# A lower energy does not by itself switch a domain

**The claim:** "In a field of 1 MV/m along axis 3, a domain polarized along that axis has the lower energy, so a domain polarized across it will turn."

Follow one small block of a tetragonal ferroelectric through a field cycle. It starts as an *a* domain, polarized across the field, and could become a *c* domain, polarized along it. The energies come from a Landau model with round, chosen parameters, for a stress-free block whose polarization turns everywhere at once.

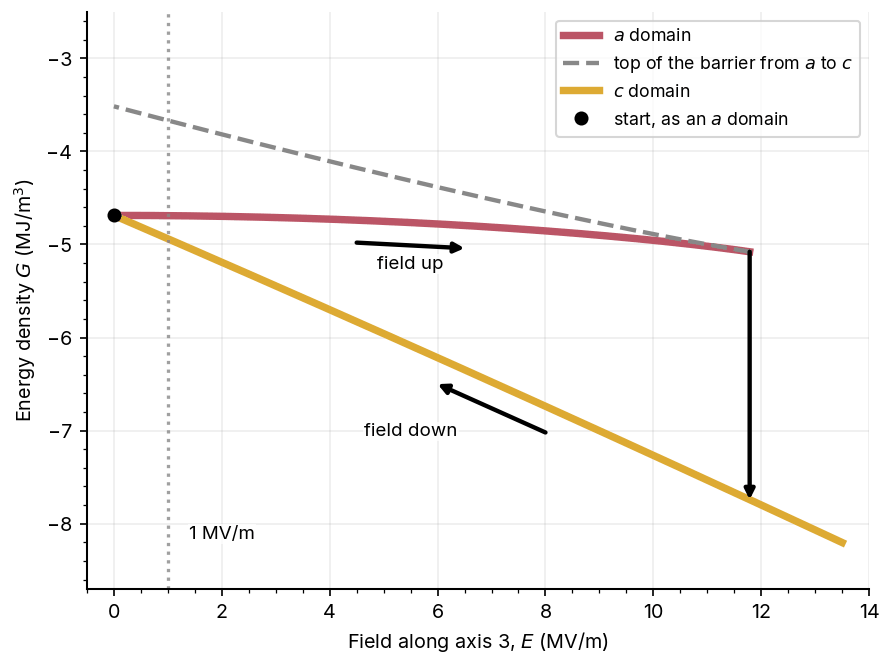

Stop at the dotted line. The yellow curve does lie below the red one, by about 0.25 MJ/m³, so the first half of the claim holds. Now measure upward from red to the dashed grey curve: the climb is about four times the gain. For a block 10 nm on a side, 1 MJ/m³ amounts to $10^{-18}$ J, or some 240 times $k_BT$ at room temperature. Heat will not carry the whole block over together, and it stays an *a* domain.

As the field rises further, the block follows red. The slope of each curve is minus the polarization along the field, so the flat start means there is none yet, and the growing downward tilt shows the polarization leaning over. Grey comes down to meet red, and where they merge the valley holding the block ceases to exist. Read that field below the vertical arrow: it, not the crossing of energies at zero field, sets the limit for turning as a whole. The polarization has leaned only about 22° from its original axis when the block loses its hold and drops to yellow.

A real crystal has another route. A domain wall can sweep through the block and convert it layer by layer, without lifting the entire volume over the grey curve. Switching can then happen at much lower fields, decided by how strongly the walls are pinned. The limit for uniform turning also depends on the material: in the same model, a transverse susceptibility like that of BaTiO₃ at room temperature brings it down to about 2 MV/m.

Now lower the field. The block follows yellow all the way back to the black dot, the point it started from. Its energy is the same as before, but its polarization now lies along axis 3, and it is about 1 % longer in that direction. Since no energy remains stored, the length of the vertical arrow gives the net electrical work per volume spent on the round trip, all of it turned into heat.

Raise the same field a second time and the block simply runs down yellow and back, with no drop. To repeat the large strain, something must first return it to the *a* state; a compressive stress along axis 3 can favour that return.